\section*{Kronecker's first limit formula and the logarithmic lattice energy}

\subsection*{1. Conventions and statement}

Identify the plane with $\mathbb{C}$. After a rotation, a Bravais lattice with cell area $A$ consists of the points
\begin{equation}
R=\sqrt{A}\,\rho,\qquad \rho=\frac{m+n\tau}{\sqrt y},\qquad \tau=x+iy,\quad y>0,\quad m,n\in\mathbb{Z}.
\end{equation}
The points $\rho$ form a lattice of unit cell area. Thus $\tau$ fixes the shape and $1/A$ the density. A prime on a sum omits the origin. Below, $\gamma$ is Euler's constant, $\zeta$ the Riemann zeta function, $\psi=\Gamma'/\Gamma$, and $K_\nu$ the modified Bessel function of the second kind.

Define the lattice sum
\begin{equation}\label{eq:E}
E(\tau,s)={\sum_\rho}'\,|\rho|^{-2s}={\sum_{m,n}}'\,\frac{y^s}{|m+n\tau|^{2s}} .
\end{equation}
The number of points with $|\rho|<r$ grows as $\pi r^2$, so the sum converges for real $s>1$ and diverges at $s=1$. With $q=e^{2\pi i\tau}$, define Dedekind's function $\eta$ and the shape function $f$:
\begin{equation}\label{eq:eta}
\eta(\tau)=e^{i\pi\tau/12}\prod_{k=1}^\infty(1-q^k),\qquad f(\tau)=-\ln\left(\sqrt y\,|\eta(\tau)|^2\right).
\end{equation}
Since $|q|=e^{-2\pi y}<1$, the product converges and has no zero. Taking logarithms,
\begin{equation}\label{eq:f}
f(\tau)=-\frac12\ln y+\frac{\pi y}{6}-2\sum_{k=1}^\infty\ln|1-q^k| .
\end{equation}

\textbf{Theorem (Kronecker).} For fixed $\tau$ and $s\to1$,
\begin{equation}\label{eq:K}
E(\tau,s)=\frac{\pi}{s-1}+2\pi\left[\gamma-\ln2+f(\tau)\right]+O(s-1).
\end{equation}

The proof uses two standard tools. The first is Poisson summation. If $g$ is continuous, and $g$ and its transform $\hat g$ both decay faster than some power with exponent below $-1$, then
\begin{equation}\label{eq:P}
\sum_{m\in\mathbb{Z}} g(m+v)=\sum_{k\in\mathbb{Z}}\hat g(k)\,e^{2\pi ikv},\qquad \hat g(k)=\int_{-\infty}^\infty g(u)\,e^{-2\pi iku}\,du .
\end{equation}
The second is the integral representation, for $\alpha,\beta>0$,
\begin{equation}\label{eq:Kint}
\int_0^\infty t^{\nu-1}e^{-\alpha t-\beta/t}\,dt=2\left(\frac\beta\alpha\right)^{\nu/2}K_\nu\left(2\sqrt{\alpha\beta}\right).
\end{equation}

\subsection*{2. Summation row by row}

Take $s>1$. All terms of \eqref{eq:E} are positive, so they may be summed in any order. The row $n=0$ gives $2\zeta(2s)\,y^s$. The rows $n$ and $-n$ are equal, by $m\to-m$. For $n\ge1$ the row is $y^s\sum_m g(m+nx)$, with
\begin{equation}
g(u)=(u^2+w^2)^{-s}=\frac1{\Gamma(s)}\int_0^\infty t^{s-1}e^{-t(u^2+w^2)}\,dt,\qquad w=ny .
\end{equation}
The double integral over $t$ and $u$ converges absolutely. Do the Gaussian integral over $u$ first:
\begin{equation}
\hat g(k)=\frac{\sqrt\pi}{\Gamma(s)}\int_0^\infty t^{s-3/2}\,e^{-w^2t-\pi^2k^2/t}\,dt .
\end{equation}
For $k=0$ this is a gamma integral. For $k\ne0$ it is \eqref{eq:Kint} with $\nu=s-\frac12$. Hence
\begin{equation}
\hat g(0)=\frac{\sqrt\pi\,\Gamma(s-\frac12)}{\Gamma(s)}\,w^{1-2s},\qquad
\hat g(k)=\frac{2\pi^s}{\Gamma(s)}\left(\frac{|k|}{w}\right)^{s-1/2}K_{s-1/2}(2\pi|k|w).
\end{equation}
Here $g$ decays as $|u|^{-2s}$ and $\hat g$ exponentially, so \eqref{eq:P} applies with $v=nx$. The $k=0$ terms, summed over $n$, give $\zeta(2s-1)$. The terms $k$ and $-k$ combine to a cosine. Counting both signs of $n$,
\begin{equation}\label{eq:series}
E(\tau,s)=T_1+T_2+T_3 ,
\end{equation}
where
\begin{equation}
T_1=2\zeta(2s)\,y^s,\qquad T_2=\frac{2\sqrt\pi\,\Gamma(s-\frac12)}{\Gamma(s)}\,\zeta(2s-1)\,y^{1-s},
\end{equation}
\begin{equation}
T_3=\frac{8\pi^s\sqrt y}{\Gamma(s)}\sum_{n,k\ge1}\left(\frac kn\right)^{s-1/2}K_{s-1/2}(2\pi kny)\cos(2\pi knx).
\end{equation}

\subsection*{3. The limit $s\to1$}

\textbf{Regular terms.} On the complex disc $|s-1|\le\frac12$ the order $\nu=s-\frac12$ has real part between 0 and 1. The formula $K_\nu(z)=\int_0^\infty e^{-z\cosh t}\cosh\nu t\,dt$ then gives $|K_\nu(z)|\le K_1(z)$ for $z>0$. Each term of the double series is therefore bounded by $k\,K_1(2\pi kny)$, which is summable. The series converges uniformly, and $T_3$ is holomorphic near $s=1$. So is $T_1$. Both equal their values at $s=1$ up to $O(s-1)$.

Insert $\zeta(2)=\pi^2/6$ and $K_{1/2}(z)=\sqrt{\pi/(2z)}\,e^{-z}$, and sum over $n$ with the series of the logarithm:
\begin{equation}
T_1\big|_{s=1}=\frac{\pi^2y}{3},\qquad
T_3\big|_{s=1}=4\pi\,\mathrm{Re}\sum_{k,n\ge1}\frac{q^{kn}}{n}=-4\pi\sum_{k\ge1}\ln|1-q^k| .
\end{equation}
By \eqref{eq:eta}, $\ln|\eta|=-\pi y/12+\sum_k\ln|1-q^k|$. Therefore
\begin{equation}\label{eq:reg}
T_1+T_3=-2\pi\ln|\eta(\tau)|^2+O(s-1).
\end{equation}

\textbf{Pole term.} Put $s=1+\epsilon$. Use the Laurent expansion of $\zeta$ at 1 and $\psi(\frac12)-\psi(1)=-2\ln2$:
\begin{align}
\zeta(1+2\epsilon)&=\frac1{2\epsilon}\left[1+2\gamma\epsilon+O(\epsilon^2)\right],\\
\frac{\Gamma(\frac12+\epsilon)}{\Gamma(1+\epsilon)}&=\sqrt\pi\left[1-2\epsilon\ln2+O(\epsilon^2)\right],\\
y^{-\epsilon}&=1-\epsilon\ln y+O(\epsilon^2).
\end{align}
Multiplying the three expansions,
\begin{equation}\label{eq:pole}
T_2=\frac\pi\epsilon+2\pi\left[\gamma-\ln2-\ln\sqrt y\right]+O(\epsilon).
\end{equation}
The sum of \eqref{eq:reg} and \eqref{eq:pole} is \eqref{eq:K}, which proves the theorem. The residue $\pi$ is the same for all lattices. The shape enters the constant term through $f$.

\textbf{Change of basis.} The map $\tau\to\tau+1$ relabels $(m,n)\to(m+n,n)$ in \eqref{eq:E}. The map $\tau\to-1/\tau$ replaces $y$ by $y/|\tau|^2$ and $|m+n\tau|^2$ by $|m\tau-n|^2/|\tau|^2$, which is again a relabelling. So $E$ is invariant under both maps for every $s>1$, and so is its constant term:
\begin{equation}\label{eq:mod}
f(\tau+1)=f(-1/\tau)=f(\tau).
\end{equation}

\subsection*{4. The constant as a theta integral}

To carry the theorem over to energies, introduce the theta function of the lattice,
\begin{equation}
\Theta(t)=\sum_\rho e^{-\pi t|\rho|^2},\qquad t>0 .
\end{equation}
The basis $(1,0)/\sqrt y$, $(x,y)/\sqrt y$ has the dual basis $(y,-x)/\sqrt y$, $(0,1)/\sqrt y$. The dual lattice is thus the lattice itself turned through a right angle, and has the same lengths. The two-dimensional transform of $e^{-\pi t|\rho|^2}$ is $t^{-1}e^{-\pi|k|^2/t}$. Poisson summation in both variables gives
\begin{equation}\label{eq:inv}
\Theta(1/t)=t\,\Theta(t).
\end{equation}
For $s>1$, termwise integration of the positive series gives
\begin{equation}
\pi^{-s}\,\Gamma(s)\,E(\tau,s)=\int_0^\infty[\Theta(t)-1]\,t^{s-1}\,dt .
\end{equation}
Split the integral at $t=1$. In the lower part substitute $t\to1/t$ and use \eqref{eq:inv} in the form $\Theta(1/t)-1=t\,[\Theta(t)-1]+t-1$:
\begin{equation}\label{eq:split}
\pi^{-s}\,\Gamma(s)\,E=\frac1{s-1}-\frac1s+\int_1^\infty[\Theta(t)-1]\left(t^{s-1}+t^{-s}\right)dt .
\end{equation}
The last integral is entire in $s$, because $\Theta-1$ decays exponentially. On the left use \eqref{eq:K} and
\begin{equation}
\pi^{-s}\,\Gamma(s)=\pi^{-1}\left[1-(\gamma+\ln\pi)\,\epsilon+O(\epsilon^2)\right].
\end{equation}
The poles on the two sides of \eqref{eq:split} agree. Equating the constant terms,
\begin{equation}\label{eq:J}
J\equiv\int_1^\infty[\Theta(t)-1]\left(1+\frac1t\right)dt=1+\gamma-\ln4\pi+2f(\tau).
\end{equation}

\subsection*{5. The screened lattice sum}

For a screening length $\lambda$, the decaying Green's function in the plane is $K_0(r/\lambda)$:
\begin{equation}\label{eq:green}
(\lambda^{-2}-\nabla^2)\,K_0(r/\lambda)=2\pi\,\delta(\mathbf r),\qquad
K_0(r/\lambda)=\ln\frac{2\lambda}{r}-\gamma+o(1)\quad(r\to0).
\end{equation}
Define
\begin{equation}
S={\sum_R}'\,K_0(|R|/\lambda),\qquad \kappa=\frac{A}{4\pi\lambda^2}.
\end{equation}
Then $|R|/\lambda=2\sqrt{\pi\kappa}\,|\rho|$. Apply \eqref{eq:Kint} with $\nu=0$, $\alpha=\pi|\rho|^2$ and $\beta=\kappa$, and sum the positive terms under the integral:
\begin{equation}\label{eq:Sint}
2S=\int_0^\infty[\Theta(t)-1]\,e^{-\kappa/t}\,\frac{dt}{t}=\int_0^\infty[t\,\Theta(t)-1]\,e^{-\kappa t}\,\frac{dt}{t}.
\end{equation}
The second form follows from $t\to1/t$ and \eqref{eq:inv}. Splitting the first form at $t=1$, as in Section 4,
\begin{equation}
2S=\frac{e^{-\kappa}}{\kappa}-\int_1^\infty e^{-\kappa t}\,\frac{dt}{t}+\int_1^\infty[\Theta(t)-1]\left(e^{-\kappa t}+\frac{e^{-\kappa/t}}{t}\right)dt .
\end{equation}
Let $\kappa\to0$. The first term is $1/\kappa-1+O(\kappa)$. The first integral is the exponential integral, equal to $-\gamma-\ln\kappa+O(\kappa)$. The second integral tends to $J$ by dominated convergence. With \eqref{eq:J},
\begin{equation}\label{eq:S}
S=\frac1{2\kappa}+\frac12\ln\frac{\kappa}{4\pi}+\gamma+f(\tau)-D(\tau,\kappa),
\end{equation}
where the remainder $D$, defined by this equation, tends to zero with $\kappa$.

\textbf{The remainder.} Differentiate the second form of \eqref{eq:Sint} with respect to $\kappa>0$ and integrate term by term:
\begin{equation}
\frac{\partial S}{\partial\kappa}=-\frac1{2\kappa^2}+\frac1{2\kappa}-\frac12{\sum_\rho}'\,\frac1{(\kappa+\pi|\rho|^2)^2}.
\end{equation}
Comparison with \eqref{eq:S} shows that the last term is $-\partial D/\partial\kappa$. Integrate from $\kappa=0$, where $D$ vanishes:
\begin{equation}
D=\frac\kappa2\,{\sum_\rho}'\,\frac1{\pi|\rho|^2\,(\kappa+\pi|\rho|^2)} .
\end{equation}
For $P>0$ the quantity $1/[P(P+\kappa)]$ lies between $P^{-2}-\kappa P^{-3}$ and $P^{-2}$. With $P=\pi|\rho|^2$ this gives
\begin{equation}\label{eq:D}
\frac{\kappa\,E(\tau,2)}{2\pi^2}-\frac{\kappa^2E(\tau,3)}{2\pi^3}<D<\frac{\kappa\,E(\tau,2)}{2\pi^2}.
\end{equation}
Both coefficients can be computed from \eqref{eq:series}.

\subsection*{6. The logarithmic lattice energy}

Place unit charges with pair energy $-\ln(r/\ell)$ on the lattice, where $\ell$ is a fixed length. Add a uniform neutralising background. The periodic potential with zero mean obeys
\begin{equation}
-\nabla^2\phi=2\pi\left[\sum_R\delta(\mathbf r-\mathbf R)-\frac1A\right],\qquad
\phi(\mathbf r)=\frac{2\pi}{A}{\sum_G}'\,\frac{e^{i\mathbf G\cdot\mathbf r}}{G^2}.
\end{equation}
The Fourier series is understood as a distribution. By Section 4 the reciprocal vectors have the lengths $G=2\pi|\rho|/\sqrt A$.

The energy per cell is half the integral of charge density times potential. The background contributes zero, because $\phi$ has zero mean. Removing the potential of each charge on itself defines the energy per charge:
\begin{equation}
W=\frac12\lim_{r\to0}\left[\phi(\mathbf r)+\ln\frac r\ell\right].
\end{equation}
To evaluate it, use the screened potential with its mean subtracted. By \eqref{eq:green},
\begin{equation}
\phi_\lambda(\mathbf r)=\sum_R K_0\left(\frac{|\mathbf r-\mathbf R|}{\lambda}\right)-\frac1{2\kappa}
=\frac{2\pi}{A}{\sum_G}'\,\frac{e^{i\mathbf G\cdot\mathbf r}}{G^2+\lambda^{-2}} ,
\end{equation}
since the omitted term $G=0$ equals $2\pi\lambda^2/A=1/(2\kappa)$. The series for $\phi-\phi_\lambda$ converges absolutely, and
\begin{equation}
|\phi-\phi_\lambda|\le\frac{2\pi}{A\lambda^2}{\sum_G}'\,G^{-4}=\frac{\kappa\,E(\tau,2)}{2\pi^2}.
\end{equation}
This bound is uniform in $\mathbf r$, so the limits $r\to0$ and $\lambda\to\infty$ may be interchanged. From \eqref{eq:green} and \eqref{eq:S},
\begin{equation}\label{eq:cancel}
\lim_{r\to0}\left[\phi_\lambda+\ln\frac r\ell\right]=\ln\frac{2\lambda}{\ell}-\gamma+S-\frac1{2\kappa}=\ln\frac{\sqrt A}{2\pi\ell}+f-D .
\end{equation}
Both $\gamma$ and $\ln\lambda$ have cancelled. Letting $\lambda\to\infty$,
\begin{equation}\label{eq:W}
W=\frac12\ln\frac{\sqrt A}{2\pi\ell}-\frac12\ln\left(\sqrt y\,|\eta(\tau)|^2\right).
\end{equation}
Density and shape separate. At fixed density the energy varies as $f(\tau)/2$, and energy differences between lattices are independent of $\ell$.

\subsection*{7. The lattice of lowest energy}

\textbf{Reduction.} Choose a shortest nonzero lattice vector as the first basis vector. Adding multiples of it to the second gives $|x|\le\frac12$, with $|\tau|\ge1$. Hence $y\ge\sqrt3/2$. Put
\begin{equation}
p=e^{-2\pi y}\le p_0=e^{-\pi\sqrt3}.
\end{equation}
Expand the logarithms in \eqref{eq:f} and collect equal powers of $q$:
\begin{equation}\label{eq:fsig}
f=-\frac12\ln y+\frac{\pi y}6+2\sum_{N\ge1}\frac{\sigma(N)}{N}\,p^N\cos2\pi Nx ,
\end{equation}
where $\sigma(N)\le N^2$ is the sum of the divisors of $N$. Since $f$ is even in $x$, take $0\le x\le\frac12$. The estimates below use the constant
\begin{equation}
Q=\sum_{N\ge1}N^3p_0^{N-1}=\frac{1+4p_0+p_0^2}{(1-p_0)^4}=1.035.
\end{equation}

\textbf{Dependence on $x$.} Differentiate \eqref{eq:fsig}, keep the term $N=1$, and bound the others with $|\sin N\vartheta|\le N|\sin\vartheta|$. For $0<x<\frac12$,
\begin{equation}\label{eq:fx}
\frac{\partial f}{\partial x}=-4\pi\sum_{N\ge1}\sigma(N)\,p^N\sin2\pi Nx\le-4\pi p\,(2-Q)\sin2\pi x<0 .
\end{equation}
At each $y\ge\sqrt3/2$ the minimum therefore lies at $x=\frac12$.

\textbf{Dependence on $y$.} The product $y^2p$ decreases for $y>1/\pi$, so $y^2p\le\frac34p_0$. Then
\begin{equation}
2y^2\,\frac{\partial^2f}{\partial y^2}=1+16\pi^2y^2\sum_{N\ge1}N\sigma(N)\,p^N\cos2\pi Nx\ge1-12\pi^2p_0Q=0.469>0 .
\end{equation}
So $f$ is strictly convex in $y$ for $y\ge\sqrt3/2$.

\textbf{The minimum.} The triangular lattice has $\tau=\omega=e^{i\pi/3}$, that is, $x=\frac12$ and $y=\sqrt3/2$. By \eqref{eq:mod}, $f$ is invariant under $\tau\to1-1/\tau$. This map fixes $\omega$ and has the derivative $\omega^{-2}=e^{-2\pi i/3}$ there, a rotation by a third of a turn. A vector invariant under this rotation is zero, so the gradient of $f$ vanishes at $\omega$. By convexity, $f$ increases along $x=\frac12$ above $\omega$.

Together with \eqref{eq:fx} this proves that the triangular lattice is the unique minimiser of $W$ among Bravais lattices of given density. In particular,
\begin{equation}
f(e^{i\pi/3})<f(i).
\end{equation}
At $y=1$, \eqref{eq:fx} also shows that the square lattice $\tau=i$ is no local minimum: a shear along its rows lowers the energy.

Rectangular lattices ($x=0$) are compared with sheared ones ($x=\frac14$ and $x=\frac12$) in the figure, which shows $f$ from \eqref{eq:f} as a function of $y$. The square lattice is the lowest of the rectangular ones, with $f(i)=0.5273$, but both sheared curves pass below it at $y=1$. The lowest value of all, $f(\omega)=0.5168$, is reached on the curve $x=\frac12$ at $y=\sqrt3/2$, the triangular lattice.

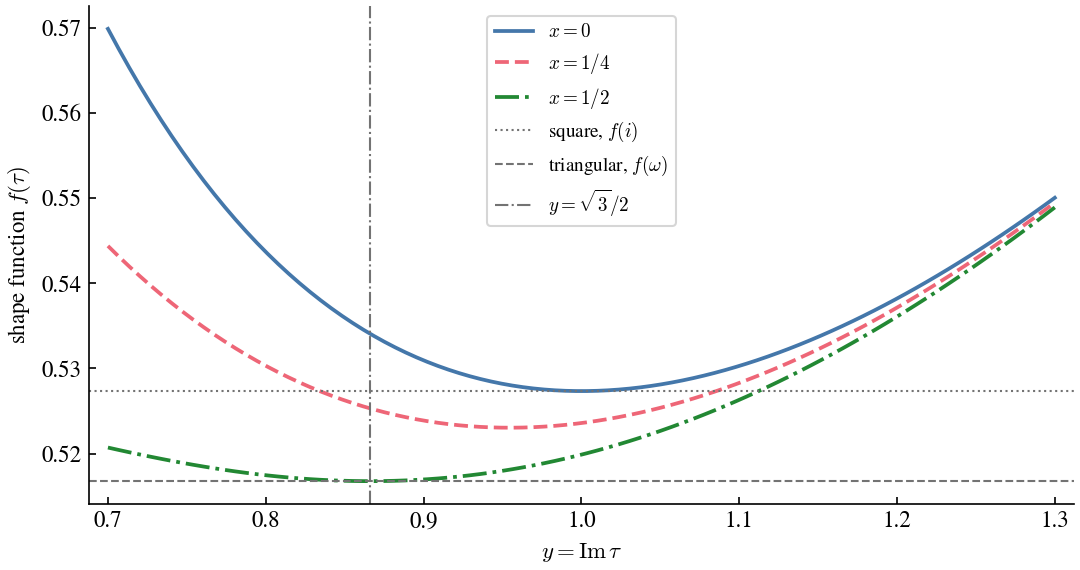

\textbf{Curvature at the minimum.} Since $\eta$ is holomorphic and has no zero, $\ln|\eta|$ is harmonic, and
\begin{equation}
(\partial_x^2+\partial_y^2)\,f=\frac1{2y^2}.
\end{equation}
At the stationary point $\omega$ the Hessian is invariant under the rotation just found, so it is a multiple of the unit matrix. Hence $\partial_x^2f=\partial_y^2f=1/(4y^2)$ there. A simple shear of strain $\theta$ along the first basis vector preserves $A$ and $y$ and sends $x$ to $x+\theta y$. It gives
\begin{equation}\label{eq:shear}
f=f(\omega)+\frac{\theta^2}{8}+O(\theta^3).
\end{equation}

\subsection*{8. The London vortex lattice}

Use SI units and the following premises.
\begin{enumerate}
\item The superconductor is unbounded and obeys the local London equation. The penetration depth $\lambda$ is independent of the field and isotropic in the plane normal to it.
\item The vortices are straight, parallel to the field and at rest on a Bravais lattice. Each carries the flux $\Phi_0=\pi\hbar/e$, where $e$ is the elementary charge.
\item The cores have a size $\xi$ with $\xi\ll\lambda$ and $\xi$ much smaller than the vortex spacing. They enter through a self-energy that is independent of the lattice.
\end{enumerate}
The local flux density $h(\mathbf r)$ then satisfies
\begin{equation}
h-\lambda^2\nabla^2h=\Phi_0\sum_R\delta(\mathbf r-\mathbf R),\qquad
h=\frac{\Phi_0}{2\pi\lambda^2}\sum_RK_0\left(\frac{|\mathbf r-\mathbf R|}{\lambda}\right),
\end{equation}
where the solution follows from \eqref{eq:green}. Averaging the equation over a cell gives the mean flux density $B=\Phi_0/A$. Fixed $B$ thus means fixed vortex density.

The London free energy per unit length of one vortex is the field energy plus the kinetic energy of the currents in one cell. Integrate by parts; the boundary terms cancel by periodicity:
\begin{equation}
U=\frac1{2\mu_0}\int_{\rm cell}\left(h^2+\lambda^2|\nabla h|^2\right)d^2r=\frac{\Phi_0}{2\mu_0}\,h(0).
\end{equation}
The term $R=0$ of $h(0)$ diverges. By premise 3 it is replaced by a constant. We write this constant as the small-distance form \eqref{eq:green} at $r=\xi$, which fixes the definition of $\xi$. Then
\begin{equation}
U=\varepsilon_L\left[\ln\frac{2\lambda}{\xi}-\gamma+S\right],\qquad \varepsilon_L=\frac{\Phi_0^2}{4\pi\mu_0\lambda^2}.
\end{equation}
Use \eqref{eq:cancel} with $\ell=\xi$, and $\varepsilon_L/(2\kappa)=AB^2/(2\mu_0)$. The free energy density is
\begin{equation}\label{eq:F}
\mathcal F=\frac UA=\frac{B^2}{2\mu_0}+\frac{\varepsilon_L}{A}\left[\ln\frac{\sqrt A}{2\pi\xi}+f(\tau)-D(\tau,\kappa)\right].
\end{equation}
Intermediate field means $\xi^2\ll A\ll4\pi\lambda^2$, that is,
\begin{equation}
\frac{\Phi_0}{4\pi\lambda^2}\ll B\ll\frac{\Phi_0}{\xi^2}.
\end{equation}
In this range $\kappa\ll1$, and $D$ is of order $\kappa$ by \eqref{eq:D}. As $\kappa\to0$ the bracket in \eqref{eq:F} becomes twice the energy $W$ of \eqref{eq:W} at $\ell=\xi$.

Let $\Delta$ denote the value for the square lattice minus that for the triangular lattice at the same $B$. The core size drops out:
\begin{equation}\label{eq:dU}
\Delta U=\varepsilon_L\,(\Delta f-\Delta D).
\end{equation}
Define the shear modulus $c_{66}$ of the triangular lattice by the increase $\frac12c_{66}\theta^2$ of $\mathcal F$. To leading order in $\kappa$, \eqref{eq:shear} gives
\begin{equation}\label{eq:c66}
c_{66}=\frac{\varepsilon_L}{4A}=\frac{B\,\Phi_0}{16\pi\mu_0\lambda^2}.
\end{equation}

\subsection*{9. Numerical illustration}

Take a model type-II superconductor with the assumed parameters $\lambda=200$ nm and $\xi=5$ nm, at $B=0.5$ T. The energies below are those of this model.

The cell area is $A=4136\ \mathrm{nm}^2$, and the triangular lattice has the spacing $\sqrt{A/y}=69.1$ nm. The two small parameters are $\xi^2/A=0.00604$ and $\kappa=0.00823$, so the field is intermediate. The energy scale is $\varepsilon_L=42.3$ meV/nm.

Evaluating \eqref{eq:f} and \eqref{eq:series}, with $k$ and $n$ running up to 6, gives the following values.
\begin{center}
\begin{tabular}{lcc}
 & square, $\tau=i$ & triangular, $\tau=e^{i\pi/3}$\\
\hline
$f(\tau)$ & $0.527344$ & $0.516760$\\
$E(\tau,2)$ & $6.0268$ & $5.7834$\\
$E(\tau,3)$ & $4.6589$ & $4.1413$\\
$\kappa E(\tau,2)/(2\pi^2)$ & $0.002512$ & $0.002411$\\
\end{tabular}
\end{center}
Thus $\Delta f=0.010585$. The last row gives $\Delta D\approx0.000101$. By \eqref{eq:D} both of its entries overestimate $D$, so the error of their difference is smaller than the larger of the two second-order terms, $\kappa^2E(i,3)/(2\pi^3)=0.0000051$. Screening reduces the energy difference by about $1$ percent and leaves its sign unchanged.

For the triangular lattice, \eqref{eq:F} gives $\mathcal F-B^2/(2\mu_0)=2.01\ \mathrm{kJ/m^3}$, and \eqref{eq:c66} gives $c_{66}=409$ Pa. By \eqref{eq:dU} the square lattice lies higher by $\Delta U=0.443$ meV per nanometre of vortex, or by $\Delta\mathcal F=\Delta U/A=17.2\ \mathrm{J/m^3}$.